\section*{Reorganisation energy for a dipole change in a single cavity}

I want the outer-sphere (solvent) reorganisation energy $\lambda_o$ of a solute whose dipole moment changes by $\Delta\boldsymbol\mu=\boldsymbol\mu_2-\boldsymbol\mu_1$ while its net charge stays the same. The plan has two parts. First I show, for any linear solvent, that $\lambda_o$ is a difference of two equilibrium response coefficients. Then I compute these coefficients by electrostatics for a sphere and for an ellipsoid.

\subsection*{Premises and conventions}

I use SI units, and permittivities $\varepsilon$ are relative to $\varepsilon_0$. A dipole points from negative to positive charge. My premises are these.

\begin{enumerate}
\item The solute has two states, $j=1,2$. Each has a fixed charge distribution inside the same cavity, and the cavity interior has relative permittivity 1.
\item The solvent fills all space outside the cavity. It is a homogeneous, isotropic, linear dielectric without free charge.
\item The solvent polarisation has a fast part and a slow part. If the fast part alone responds, the permittivity is $\varepsilon_{op}$. If both respond, it is $\varepsilon_s$, with $\varepsilon_s>\varepsilon_{op}\geq 1$.
\item The fast part is in equilibrium with the present solute state and the present slow polarisation. The slow part keeps its value during a vertical change of state.
\end{enumerate}

The reorganisation energy is the free energy of state 2 in a slow polarisation equilibrated to state 1, minus the free energy of state 2 at its own equilibrium.

\subsection*{Step 1: eliminating the fast polarisation}

I describe the slow polarisation by a finite column of coordinates $\mathbf x$ and the fast polarisation by a column $\mathbf y$, as in any discretisation of the dielectric. The solute enters through a column of source strengths $\mathbf m_j$, which may hold dipole components or higher multipole moments. Linearity of the solvent means that the free energy is quadratic in the coordinates and that the coupling is linear in them:
\begin{equation}
G_j(\mathbf x,\mathbf y)=G_j^0+\tfrac12\mathbf x^{\mathsf T}\mathbf K\mathbf x+\tfrac12\mathbf y^{\mathsf T}\mathbf L\mathbf y+\mathbf x^{\mathsf T}\mathbf M\mathbf y-\mathbf m_j^{\mathsf T}\mathbf r,
\qquad
\mathbf r=\mathbf U^{\mathsf T}\mathbf x+\mathbf W^{\mathsf T}\mathbf y .
\label{eq:G}
\end{equation}
Here $\mathbf K$ and $\mathbf L$ are symmetric, and the whole quadratic form is positive definite because the solvent is stable. The column $\mathbf r$ is what the solvent exerts on the sources. For a dipole it is the reaction field, since the coupling energy is then $-\boldsymbol\mu\cdot\mathbf E_r$.

By premise 4, I minimise over $\mathbf y$ at fixed $\mathbf x$:
\begin{equation}
\mathbf L\mathbf y+\mathbf M^{\mathsf T}\mathbf x-\mathbf W\mathbf m_j=0
\quad\Rightarrow\quad
\mathbf y=\mathbf L^{-1}\left(\mathbf W\mathbf m_j-\mathbf M^{\mathsf T}\mathbf x\right).
\label{eq:y}
\end{equation}
At this minimum the terms containing $\mathbf y$ add up to $-\tfrac12(\mathbf W\mathbf m_j-\mathbf M^{\mathsf T}\mathbf x)^{\mathsf T}\mathbf L^{-1}(\mathbf W\mathbf m_j-\mathbf M^{\mathsf T}\mathbf x)$. I expand this and collect powers of $\mathbf x$:
\begin{equation}
G_j(\mathbf x)=G_j^0+\tfrac12\mathbf x^{\mathsf T}\tilde{\mathbf K}\mathbf x-\mathbf m_j^{\mathsf T}\tilde{\mathbf U}^{\mathsf T}\mathbf x-\tfrac12\mathbf m_j^{\mathsf T}\mathbf F_{op}\mathbf m_j,
\label{eq:Gx}
\end{equation}
\begin{equation}
\tilde{\mathbf K}=\mathbf K-\mathbf M\mathbf L^{-1}\mathbf M^{\mathsf T},\qquad
\tilde{\mathbf U}=\mathbf U-\mathbf M\mathbf L^{-1}\mathbf W,\qquad
\mathbf F_{op}=\mathbf W^{\mathsf T}\mathbf L^{-1}\mathbf W .
\end{equation}

To identify $\mathbf F_{op}$, I put \eqref{eq:y} into the definition of $\mathbf r$ and get
\begin{equation}
\mathbf r=\mathbf F_{op}\mathbf m_j+\tilde{\mathbf U}^{\mathsf T}\mathbf x .
\label{eq:r}
\end{equation}
At fixed $\mathbf x$, a change of the sources changes $\mathbf r$ by $\mathbf F_{op}\Delta\mathbf m$. Hence $\mathbf F_{op}$ is the response matrix of a dielectric with permittivity $\varepsilon_{op}$.

\subsection*{Step 2: the reorganisation energy as a difference of responses}

Now the slow part relaxes too. The minimum of \eqref{eq:Gx} lies at
\begin{equation}
\mathbf x_j=\tilde{\mathbf K}^{-1}\tilde{\mathbf U}\mathbf m_j .
\label{eq:xj}
\end{equation}
With this value, \eqref{eq:r} becomes $\mathbf r=\mathbf F_s\mathbf m_j$, where
\begin{equation}
\mathbf F_s=\mathbf F_{op}+\tilde{\mathbf U}^{\mathsf T}\tilde{\mathbf K}^{-1}\tilde{\mathbf U}
\label{eq:Fs}
\end{equation}
is the response matrix of a dielectric with permittivity $\varepsilon_s$, because everything has responded.

Since $G_2(\mathbf x)$ is quadratic with its minimum at $\mathbf x_2$, its excess at $\mathbf x_1$ is
\begin{equation}
\lambda_o=G_2(\mathbf x_1)-G_2(\mathbf x_2)=\tfrac12(\mathbf x_1-\mathbf x_2)^{\mathsf T}\tilde{\mathbf K}(\mathbf x_1-\mathbf x_2).
\end{equation}
I insert \eqref{eq:xj} and then use \eqref{eq:Fs}. With $\Delta\mathbf m=\mathbf m_2-\mathbf m_1$,
\begin{equation}
\boxed{\;\lambda_o=\tfrac12\,\Delta\mathbf m^{\mathsf T}\left(\mathbf F_s-\mathbf F_{op}\right)\Delta\mathbf m\;}
\label{eq:lamgen}
\end{equation}

The individual sources have dropped out and their difference remains. Exchanging the labels 1 and 2 leaves \eqref{eq:lamgen} unchanged, so $G_1(\mathbf x_2)-G_1(\mathbf x_1)=\lambda_o$ as well. Adding the two expressions gives the difference between the vertical gaps at the two equilibria:
\begin{equation}
\left[G_2(\mathbf x_1)-G_1(\mathbf x_1)\right]-\left[G_2(\mathbf x_2)-G_1(\mathbf x_2)\right]=2\lambda_o .
\label{eq:stokes}
\end{equation}

If $\Delta\boldsymbol\mu$ lies along a symmetry axis of the cavity on which the reaction field is $E_r=f(\varepsilon)\mu$, then \eqref{eq:lamgen} reduces to
\begin{equation}
\lambda_o=\frac{(\Delta\mu)^2}{2}\left[f(\varepsilon_s)-f(\varepsilon_{op})\right].
\label{eq:lamf}
\end{equation}
What remains is to find $f(\varepsilon)$ for a fixed source in a dielectric of permittivity $\varepsilon$.

\subsection*{Step 3: spherical cavity}

Let the radius be $r_0$. I take a charge density $\rho$ that is symmetric about the $z$ axis through the centre and lies inside the cavity. Its moments are $M_l=\int\rho\,r^lP_l(\cos\theta)\,dV$, with $P_l$ the Legendre polynomials. Keeping all $l$ costs no extra work and shows where the dipole term stands in the series.

Between the charges and the cavity wall, the potential consists of the source part and a reaction part that is regular at the centre. Outside, it has to decay:
\begin{equation}
\phi_{in}=\frac{1}{4\pi\varepsilon_0}\sum_l\left(\frac{M_l}{r^{l+1}}-R_l r^l\right)P_l(\cos\theta),\qquad
\phi_{out}=\frac{1}{4\pi\varepsilon_0}\sum_l\frac{B_l}{r^{l+1}}P_l(\cos\theta).
\end{equation}
At $r=r_0$ the potential and the normal displacement $-\varepsilon_0\varepsilon\,\partial\phi/\partial r$ are continuous, with $\varepsilon=1$ inside. Legendre polynomials are linearly independent, so each $l$ separates:
\begin{align}
M_l-R_l r_0^{2l+1}&=B_l, \label{eq:bc1}\\
(l+1)M_l+l\,R_l r_0^{2l+1}&=\varepsilon(l+1)B_l. \label{eq:bc2}
\end{align}
I multiply \eqref{eq:bc1} by $l$ and add it to \eqref{eq:bc2}, which gives $B_l=(2l+1)M_l/[(l+1)\varepsilon+l]$. Equation \eqref{eq:bc1} then yields
\begin{equation}
R_l=\frac{g_l(\varepsilon)}{r_0^{2l+1}}M_l,\qquad
g_l(\varepsilon)=\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l}.
\label{eq:gl}
\end{equation}

For $l=1$ the moment is the dipole, $M_1=\mu$. The reaction potential $-R_1r\cos\theta/(4\pi\varepsilon_0)$ belongs to a uniform field $E_r=R_1/(4\pi\varepsilon_0)$ along $\boldsymbol\mu$. Therefore
\begin{equation}
f_{sph}(\varepsilon)=\frac{1}{4\pi\varepsilon_0r_0^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1}.
\label{eq:fsph}
\end{equation}
To form the difference in \eqref{eq:lamf}, I write $2(\varepsilon-1)/(2\varepsilon+1)=1-3/(2\varepsilon+1)$ and find
\begin{equation}
\boxed{\;\lambda_o^{sph}=\frac{(\Delta\mu)^2}{4\pi\varepsilon_0r_0^3}\,\frac{3(\varepsilon_s-\varepsilon_{op})}{(2\varepsilon_s+1)(2\varepsilon_{op}+1)}\;}
\label{eq:lamsph}
\end{equation}

\subsection*{Step 4: why this is the leading multipole term}

The coupling energy of the source with the reaction potential is $-\sum_lM_lR_l/(4\pi\varepsilon_0)$. This has the form $-\mathbf m^{\mathsf T}\mathbf r$ with a diagonal response matrix, so \eqref{eq:lamgen} gives
\begin{equation}
\lambda_o=\frac{1}{8\pi\varepsilon_0}\sum_l\frac{(\Delta M_l)^2}{r_0^{2l+1}}\left[g_l(\varepsilon_s)-g_l(\varepsilon_{op})\right].
\label{eq:series}
\end{equation}
The net charge does not change, so $\Delta M_0=0$ and the sum starts at $l=1$. If I shrink the change in the charge distribution towards the centre by a factor $t$, then $\Delta M_l$ becomes $t^l\Delta M_l$. The dipole term scales as $t^2$, and every later term carries a higher power of $t$. For $\Delta\mu\neq0$, \eqref{eq:lamsph} is thus the leading term of \eqref{eq:series} as $t\to0$.

The remaining terms also have a definite sign. From \eqref{eq:gl},
\begin{equation}
\frac{dg_l}{d\varepsilon}=\frac{(l+1)(2l+1)}{[(l+1)\varepsilon+l]^2}>0,
\label{eq:dg}
\end{equation}
so no term of \eqref{eq:series} is negative. For a spherical cavity and an axial charge distribution, the dipole term is a lower bound to the full sum.

\subsection*{Step 5: ellipsoidal cavity}

Let the semi-axes be $a,b,c$, with $a$ along $\Delta\boldsymbol\mu$. As the source I take a uniform polarisation $P$ along $a$ that fills the cavity, so that
\begin{equation}
\mu=\frac{4\pi}{3}abc\,P .
\label{eq:muP}
\end{equation}

I need the field of such a body in vacuum. A classical theorem of potential theory states that the potential inside an ellipsoid of uniform charge density $\rho$ is
\begin{equation}
\phi_\rho=\text{const}-\frac{\rho}{2\varepsilon_0}\sum_iA_ix_i^2,
\qquad
A_i=\frac{abc}{2}\int_0^\infty\frac{ds}{(s+a_i^2)\sqrt{(s+a^2)(s+b^2)(s+c^2)}},
\label{eq:A}
\end{equation}
where $a_i$ is the semi-axis along $x_i$. Poisson's equation $\nabla^2\phi_\rho=-\rho/\varepsilon_0$ requires $\sum_iA_i=1$. A uniform polarisation is the limit of two opposite uniform charge densities displaced against each other, so its potential is $-(P/\rho)\,\partial\phi_\rho/\partial x=AP\,x/\varepsilon_0$. Here $A$ is the factor for the axis $a$. The interior field in vacuum is therefore uniform:
\begin{equation}
E_{vac}=-\frac{AP}{\varepsilon_0}.
\label{eq:Evac}
\end{equation}

With the dielectric outside, I try the field that an ellipsoid of another uniform polarisation $P'$ would produce in vacuum. Its potential is continuous, it decays at infinity, and it satisfies Laplace's equation on both sides of the wall. The interior field is $E_{in}=-AP'/\varepsilon_0$. Across the wall the normal field jumps by the surface charge $P'n_x$ divided by $\varepsilon_0$, where $n_x$ is the component of the outward normal along $a$. The one condition left is continuity of the normal displacement, with the true polarisation $P$ inside:
\begin{equation}
\varepsilon\left(\varepsilon_0E_{in}+P'\right)n_x=\left(\varepsilon_0E_{in}+P\right)n_x .
\end{equation}
The factor $n_x$ cancels, so one constant $P'$ satisfies the condition on the whole surface. By the uniqueness theorem of electrostatics, the trial field is the solution. Inserting $E_{in}$ gives
\begin{equation}
P'=\frac{P}{\varepsilon(1-A)+A},\qquad
E_{in}=-\frac{A}{\varepsilon_0}\,\frac{P}{\varepsilon(1-A)+A}.
\end{equation}

The reaction field is the part of $E_{in}$ due to the solvent, so I subtract \eqref{eq:Evac}:
\begin{equation}
E_r=E_{in}-E_{vac}=\frac{AP}{\varepsilon_0}\left[1-\frac{1}{\varepsilon(1-A)+A}\right]
=\frac{P}{\varepsilon_0}\,\frac{A(1-A)(\varepsilon-1)}{\varepsilon(1-A)+A}.
\end{equation}
This field is uniform, so its coupling energy with the distributed polarisation is $-\mu E_r$, as Step 1 requires. With \eqref{eq:muP} and $\varepsilon(1-A)+A=\varepsilon+(1-\varepsilon)A$,
\begin{equation}
f_{ell}(\varepsilon)=\frac{3A(1-A)}{4\pi\varepsilon_0\,abc}\,\frac{\varepsilon-1}{\varepsilon+(1-\varepsilon)A}.
\label{eq:fell}
\end{equation}
For a sphere, symmetry and $\sum_iA_i=1$ give $A=1/3$, and \eqref{eq:fell} becomes \eqref{eq:fsph}. In a sphere, a central point dipole and a uniform polarisation with the same moment thus have the same $\lambda_o$.

When I bring $f_{ell}(\varepsilon_s)-f_{ell}(\varepsilon_{op})$ to a common denominator, the numerator collapses to $\varepsilon_s-\varepsilon_{op}$. Equation \eqref{eq:lamf} then reads
\begin{equation}
\boxed{\;\lambda_o^{ell}=\frac{3A(1-A)(\Delta\mu)^2}{8\pi\varepsilon_0\,abc}\,
\frac{\varepsilon_s-\varepsilon_{op}}{[\varepsilon_s+(1-\varepsilon_s)A]\,[\varepsilon_{op}+(1-\varepsilon_{op})A]}\;}
\label{eq:lamell}
\end{equation}

\subsection*{Step 6: effect of shape at fixed volume}

I set $q=A/(1-A)$, which grows with $A$. Each bracket in \eqref{eq:lamell} equals $(1-A)(\varepsilon+q)$ with its own $\varepsilon$, so at fixed $abc$ and $\Delta\mu$
\begin{equation}
\lambda_o^{ell}\propto\frac{q}{(\varepsilon_s+q)(\varepsilon_{op}+q)},
\qquad
\frac{d\ln\lambda_o^{ell}}{dq}=\frac{\varepsilon_s\varepsilon_{op}-q^2}{q(\varepsilon_s+q)(\varepsilon_{op}+q)} .
\label{eq:q}
\end{equation}
The reorganisation energy rises with $q$ up to $q=\sqrt{\varepsilon_s\varepsilon_{op}}$ and falls beyond it. The sphere has $q=1/2$, which lies on the rising side because $\varepsilon_s\varepsilon_{op}>1$. If $a$ is the longest axis and $b=c$, the integrand in \eqref{eq:A} is smaller for $a$ than for $b$, so $A<1/3$ and $q<1/2$. Stretching the cavity along $\Delta\boldsymbol\mu$ at fixed volume therefore lowers $\lambda_o$.

For this prolate case the integral is elementary. With $e=\sqrt{1-b^2/a^2}$ and the substitution $u=ea/\sqrt{s+a^2}$,
\begin{equation}
A=\frac{1-e^2}{e^3}\int_0^e\frac{u^2\,du}{1-u^2}=\frac{1-e^2}{e^3}\left(\operatorname{artanh}e-e\right).
\label{eq:prolate}
\end{equation}

\subsection*{Illustration: a model of coumarin 153 in acetonitrile}

State 1 is the ground state and state 2 the excited state, with a given dipole change of 6 D. I represent the solvent by assumed permittivities $\varepsilon_s=$ 36 and $\varepsilon_{op}=$ 1.8, and the solute by a cavity with the volume of a sphere of assumed radius $r_0=$ 4 \AA. The energies below are those of this model.

Both shapes share the energy scale
\begin{equation}
\mathcal E=\frac{(\Delta\mu)^2}{4\pi\varepsilon_0r_0^3},
\end{equation}
which comes to 351 meV. For the sphere, the dielectric factor in \eqref{eq:lamsph} is 0.306, and hence $\lambda_o^{sph}=$ 107 meV.

For the ellipsoid I assume $b=c$, an axis ratio $a/b=$ 2, and $\Delta\boldsymbol\mu$ along the long axis. Equal volume, $ab^2=r_0^3$, fixes $a=$ 6.35 \AA{} and $b=$ 3.17 \AA. Equation \eqref{eq:prolate} gives $A=$ 0.174. The factor multiplying $\mathcal E$ in \eqref{eq:lamell} is then 0.148, so $\lambda_o^{ell}=$ 52.0 meV. This is 0.484 times the value for the sphere, a reduction in the direction that \eqref{eq:q} predicts.

The ellipsoid is compared with the sphere of equal volume in the plot of $\lambda_o$ against the axis ratio $a/b$, with $\Delta\mu=$ 6 D along the long axis, $r_0=$ 4 \AA, $\varepsilon_s=$ 36 and $\varepsilon_{op}=$ 1.8 held fixed. The curve for the ellipsoid starts close to the value for the sphere and falls as the cavity is stretched; at $a/b=$ 2 it is already below half that value.

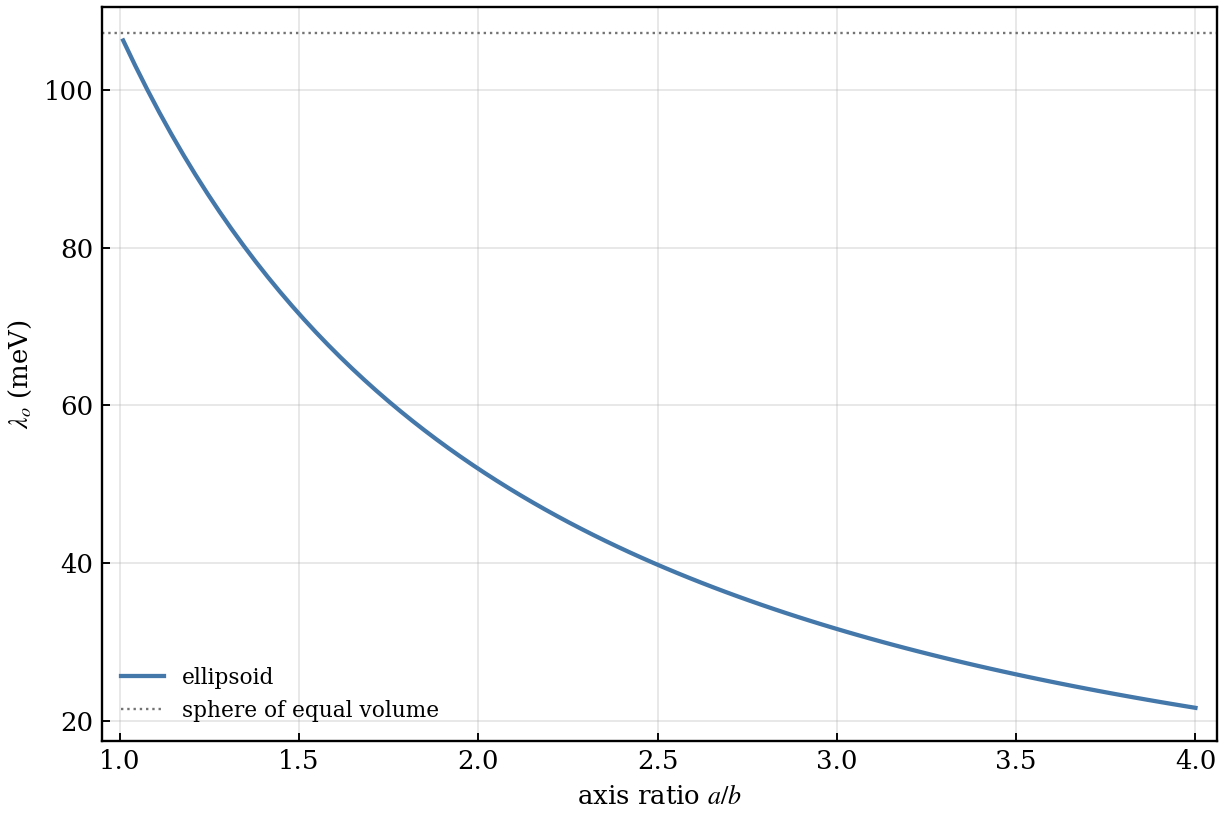

By \eqref{eq:stokes}, the solvent makes the vertical gap at the ground-state equilibrium exceed the gap at the excited-state equilibrium by $2\lambda_o$. In this model that difference is 215 meV for the sphere and 104 meV for the ellipsoid.